Dear colleague,

When the cell volume or the cutoff changes in a plane-wave calculation, whole shells of plane waves enter or leave the basis, and the energy moves in steps. The Francis–Payne finite basis correction replaces the energy of the actual, discrete basis by an estimate of the energy for a smoothly varying number of plane waves. I derive it here, carry it over to the pressure, and work it through for an eight-atom silicon cube sampled at Γ.

## Conventions and premises

The general formulas use Hartree atomic units, so a plane wave $\mathbf k+\mathbf G$ has kinetic energy $\varepsilon=|\mathbf k+\mathbf G|^2/2$. The cell volume is $\Omega$, the cutoff is $E_c$, and the basis at each $\mathbf k$ holds all plane waves with $\varepsilon\le E_c$. Their number is $N_k(E_c)$. The k-point weights $w_k$ are positive and sum to 1. Energies are per cell.

I use three premises.

1. **Additive tail.** Each omitted plane wave raises the minimised energy by an amount $f(\varepsilon)$ that depends on its kinetic energy and on $\Omega$, but not on its direction or on $\mathbf k$. With $E_\infty$ the energy of the complete basis,
$$E(E_c)=E_\infty+\sum_k w_k\sum_{\varepsilon_{kG}>E_c} f(\varepsilon_{kG}).\tag{1}$$
2. **Regular tail.** The function $f$ is positive, differentiable and decreasing, it tends to zero, and $\sqrt{\varepsilon}\,f(\varepsilon)$ is integrable at large $\varepsilon$, so that the sums converge.
3. **Small count errors.** The relative deviation of $N_k$ from its smooth counterpart is kept to first order, and the average of the count error above the cutoff, defined below, is dropped.

## The ideal number of plane waves

The reciprocal lattice has one point per volume $(2\pi)^3/\Omega$. The plane waves admitted at $\mathbf k$ lie in a sphere of radius $\sqrt{2E_c}$ about $-\mathbf k$. Dividing the volume of the sphere by the volume per point gives
$$N_{\rm id}(E_c)=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi}{3}(2E_c)^{3/2}=\frac{\Omega\,(2E_c)^{3/2}}{6\pi^2}.\tag{2}$$
Moving the centre of the sphere leaves its volume unchanged, so every k-point has the same ideal number. Differentiation gives the smooth density of plane waves in energy,
$$n(\varepsilon)=\frac{dN_{\rm id}}{d\varepsilon}=\frac{3N_{\rm id}(\varepsilon)}{2\varepsilon}.$$

The smooth energy that we want is (1) with the discrete sum replaced by an integral over this density:
$$E_s(E_c)=E_\infty+\int_{E_c}^{\infty} f(\varepsilon)\,n(\varepsilon)\,d\varepsilon.\tag{3}$$

## From a sum over plane waves to a count

Because $f$ tends to zero, each term of (1) can be written as
$$f(\varepsilon_{kG})=-\int_{\varepsilon_{kG}}^{\infty}f'(\varepsilon)\,d\varepsilon .$$
Sum this over the omitted plane waves at one $\mathbf k$. Since $-f'$ is nowhere negative, sum and integral may be exchanged. At a given $\varepsilon>E_c$, the omitted waves with energy up to $\varepsilon$ contribute, and there are $N_k(\varepsilon)-N_k(E_c)$ of them. Hence
$$\sum_{\varepsilon_{kG}>E_c}f(\varepsilon_{kG})=-\int_{E_c}^{\infty}f'(\varepsilon)\,[N_k(\varepsilon)-N_k(E_c)]\,d\varepsilon .$$
The same argument applied to (3) gives the same expression with $N_{\rm id}$ in place of $N_k$.

Define the weighted count error
$$\Delta(\varepsilon)=\sum_k w_kN_k(\varepsilon)-N_{\rm id}(\varepsilon).$$
Subtracting the smooth energy from the discrete one, and using $\int_{E_c}^{\infty}f'\,d\varepsilon=-f(E_c)$, we obtain
$$E-E_s=-f(E_c)\,\Delta(E_c)-\int_{E_c}^{\infty}f'(\varepsilon)\,\Delta(\varepsilon)\,d\varepsilon .\tag{4}$$

The two terms behave differently. The first contains the count at the cutoff itself, and jumps when a shell enters. The second is an integral with $E_c$ as its lower limit, so it is continuous in $E_c$. The function $-f'(\varepsilon)/f(E_c)$ is a non-negative weight that integrates to 1 above the cutoff. The second term therefore equals $f(E_c)\langle\Delta\rangle$, where $\langle\Delta\rangle$ is the count error averaged with this weight. Positive and negative count errors cancel in it. This is the average that premise 3 drops.

## Replacing the unknown tail by a slope

The function $f$ is not an output of the calculation, but it can be expressed through the cutoff dependence of the smooth energy. Let
$$D=\frac{dE_s}{d\ln E_c}\quad\text{at fixed }\Omega .$$
Differentiating (3) with respect to its lower limit gives
$$D=-E_c\,f(E_c)\,n(E_c)=-\tfrac32\,N_{\rm id}(E_c)\,f(E_c).\tag{5}$$
Thus $D$ is negative, and $-f(E_c)=2D/(3N_{\rm id})$. With the average dropped, (4) becomes
$$E-E_s=\frac23\,D\,\frac{\Delta(E_c)}{N_{\rm id}(E_c)}=\frac23\,D\sum_k w_k\delta_k,\qquad \delta_k=\frac{N_k}{N_{\rm id}}-1 .$$

## The logarithm and the geometric mean

To first order in $\delta_k$, $\delta_k=\ln(N_k/N_{\rm id})$. The weighted sum of logarithms is the logarithm of a weighted geometric mean:
$$\sum_kw_k\ln\frac{N_k}{N_{\rm id}}=\ln\frac{N_{\rm act}}{N_{\rm id}},\qquad N_{\rm act}=\prod_kN_k^{\,w_k}.$$
Solving for the smooth energy gives the finite basis correction,
$$\boxed{E_{\rm corr}=E-\frac23\,\frac{dE_s}{d\ln E_c}\,\ln\frac{N_{\rm act}}{N_{\rm id}}}\tag{6}$$

The sign can be checked directly. If the basis holds more plane waves than the ideal number, the logarithm is positive. Since $D$ is negative, the correction raises the energy and so removes the excess lowering.

The logarithmic form also has a direct reading. By (2), a smooth basis holding $N_{\rm act}$ plane waves has the cutoff
$$E_{\rm eq}=E_c\left(\frac{N_{\rm act}}{N_{\rm id}}\right)^{2/3}.$$
Expanding $E_s(E_{\rm eq})$ to first order in $\ln(E_{\rm eq}/E_c)$ gives $E_s(E_c)+\frac23D\ln(N_{\rm act}/N_{\rm id})$. The discrete calculation thus gives the smooth energy at a slightly shifted cutoff, and (6) shifts it back.

## Obtaining the slope from the stepped energy

The derivative in (6) belongs to $E_s$. At fixed volume, the computed energy (1) is constant between shells, so its own derivative there is zero and would give no correction. The slope has to be taken across a change of basis.

Take one k-point and two cutoffs on either side of a single shell at energy $\varepsilon_s$. Let the counts be $N_1$ and $N_2$. By (1), the energy changes by $E_2-E_1=-(N_2-N_1)f(\varepsilon_s)$. As the estimate of $D$, use
$$\hat D=\frac32\,\frac{E_2-E_1}{\ln(N_2/N_1)}=-\frac32\,f(\varepsilon_s)\,L,\qquad L=\frac{N_2-N_1}{\ln(N_2/N_1)}.\tag{7}$$
Here $1/L$ is the average of $1/N$ over the interval from $N_1$ to $N_2$, so $L$ lies between the two counts. Comparison with (5) at $\varepsilon_s$ gives $\hat D/D=L/N_{\rm id}(\varepsilon_s)$. This ratio is 1 to zeroth order in the relative count errors. Since $\hat D$ multiplies a logarithm that is itself of first order, (6) remains correct to first order.

## What the correction does to the pressure

Let the volume change isotropically at fixed $E_c$, and consider an interval of $\Omega$ in which no plane wave crosses the cutoff sphere. The set of integer vectors that label the basis is then fixed. Define the fixed-set pressure as $P_{\rm set}=-dE/d\Omega$ in this interval.

In the interval $N_{\rm act}$ is constant, while $N_{\rm id}$ is proportional to $\Omega$. Therefore
$$\frac{d}{d\Omega}\ln\frac{N_{\rm act}}{N_{\rm id}}=-\frac1\Omega .$$
Applying $-d/d\Omega$ to (6) with the product rule gives
$$P_{\rm corr}=P_{\rm set}-\frac{2D}{3\Omega}+\frac23\left(\frac{\partial D}{\partial\Omega}\right)_{E_c}\ln\frac{N_{\rm act}}{N_{\rm id}} .\tag{8}$$
The second term is positive because $D$ is negative. It is present even when the actual and ideal counts agree. Its origin is that a fixed set of integer vectors in an expanding cell has a falling effective cutoff, whereas $E_{\rm corr}$ refers to a constant one.

If $D$ at fixed cutoff does not depend on volume, the last term vanishes. At the volume where $P_{\rm corr}=0$, the fixed-set pressure is then $2D/(3\Omega)$, which is negative. Let $B$ be the bulk modulus of the fixed-set calculation. To first order, its pressure returns to zero after the fractional volume change
$$\frac{\delta\Omega}{\Omega}=\frac{2D}{3\Omega B}.\tag{9}$$
The fixed-set calculation therefore gives too small an equilibrium volume.

## The eight-atom silicon cube at Γ

Take a model cube with an assumed side $a=$ 5.4 Å. At Γ the plane waves are labelled by integer vectors $\mathbf n$. In ordinary units their kinetic energies are $\varepsilon=E_1n^2$, with $E_1=h^2/(2m_ea^2)=$ 5.16 eV and $n^2=|\mathbf n|^2$.

For the tail I assume $f(\varepsilon)=A\,e^{-\varepsilon/w}$, with $A=$ 2.5 meV at this volume and $w=$ 100 eV. I also assume that $A$ is inversely proportional to $\Omega$. Then $N_{\rm id}f$, and with it $D$, does not depend on volume at fixed cutoff. The energies below are those of this model.

The discrete energy follows from a lattice sum. With $\beta=E_1/w$,
$$E-E_\infty=A\left[\Big(\sum_{m=-\infty}^{\infty}e^{-\beta m^2}\Big)^3-\sum_{E_1n^2\le E_c}e^{-\beta n^2}\right],$$
because the sum over all integer vectors factorises into three equal sums. The smooth energy follows from (3). In the variable $n^2$ the ideal count is $\frac{4\pi}{3}(n^2)^{3/2}$, and integration by parts gives, with $x=E_c/w$,
$$E_s-E_\infty=\frac{2\pi A}{\beta^{3/2}}\left[\sqrt{x}\,e^{-x}+\frac{\sqrt\pi}{2}\,{\rm erfc}\sqrt{x}\right].$$

Choose cutoffs of 210 eV and 212 eV. The shell $n^2=$ 41 lies between them and adds 96 plane waves. From (7), the two stepped energies give $\hat D=$ −0.494 eV. Equation (5), evaluated at the lower cutoff with the model's $f$, gives $D=$ −0.500 eV. I use $\hat D$ in (6) at both cutoffs, as one would when $f$ is unknown.

| Quantity | Lower cutoff | Upper cutoff |
|---|---:|---:|
| $E_c$ (eV) | 210 | 212 |
| $N_{\rm act}$ | 1045 | 1141 |
| $N_{\rm id}$ | 1088.1 | 1103.7 |
| $\ln(N_{\rm act}/N_{\rm id})$ | −0.0404 | 0.0332 |
| $E-E_\infty$ (meV) | 299.7 | 270.8 |
| $E_{\rm corr}-E_\infty$ (meV) | 286.4 | 281.7 |
| $E_s-E_\infty$ (meV) | 286.0 | 281.3 |

Before correction, the energy lies above the smooth curve at the lower cutoff and below it at the upper one. After correction, the distance from the smooth curve is less than a tenth of its former size at both cutoffs. At the lower cutoff the count error is -43.1 plane waves, while the dropped average $\langle\Delta\rangle$ is 1.7. The last row of the table shows what (6) leaves in place: the smooth energy at a finite cutoff still lies above $E_\infty$.

Does the correction also work away from the two tabulated cutoffs? The three energies are plotted against $E_c$ for the same cube, with $a=$ 5.4 Å, $A=$ 2.5 meV and $w=$ 100 eV held fixed, and with $D$ taken from (5) at each cutoff instead of the estimate $\hat D$. The discrete energy drops in steps as shells enter, while the corrected energy stays close to the smooth curve throughout the range.

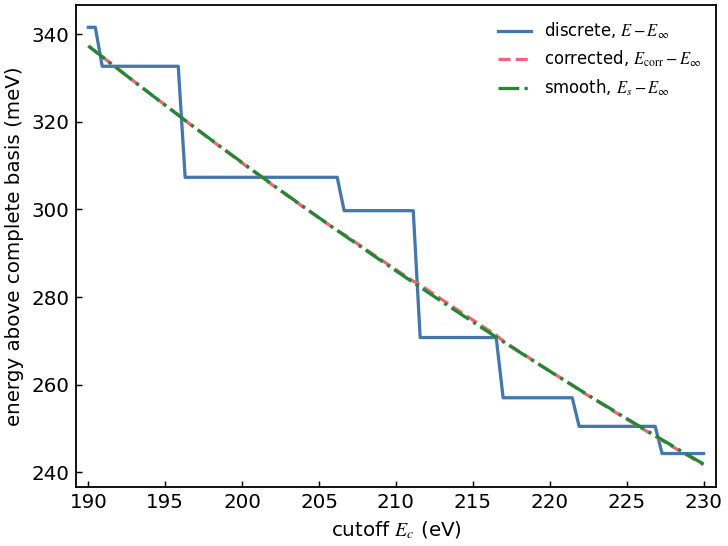

For the pressure, take the basis at the lower cutoff. Its integer vectors stay fixed while $A$ varies as $1/\Omega$ and $\beta$ as $\Omega^{-2/3}$. Direct differentiation of the omitted energy gives its contribution to the fixed-set pressure,
$$P_{\rm tail}=\frac{A}{\Omega}\sum_{E_1n^2>E_c}\left(1-\frac{2\beta n^2}{3}\right)e^{-\beta n^2}=\text{−0.344}\ \text{GPa}.$$
The smooth tail energy $E_s-E_\infty$ does not depend on volume in this model, so all of $P_{\rm tail}$ is an artefact of the fixed set. The slope estimate gives $2\hat D/(3\Omega)=$ −0.335 GPa for the same quantity, which agrees with the direct sum within five per cent.

To turn this pressure into a volume, I set $B$ equal to the bulk modulus from compiled elastic constants of silicon, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). Equal strains $e$ along the three cube axes produce a stress $(C_{11}+2C_{12})e$ and a volume strain $3e$, so $B=(C_{11}+2C_{12})/3=$ 97.8 GPa. Equation (9) then gives $\delta\Omega/\Omega=$ −0.343 %. In this model, relaxing the cube with the uncorrected fixed-set pressure would shrink it by that fraction, and adding $-2\hat D/(3\Omega)=$ 0.335 GPa to the pressure removes the shift to the accuracy of the slope estimate.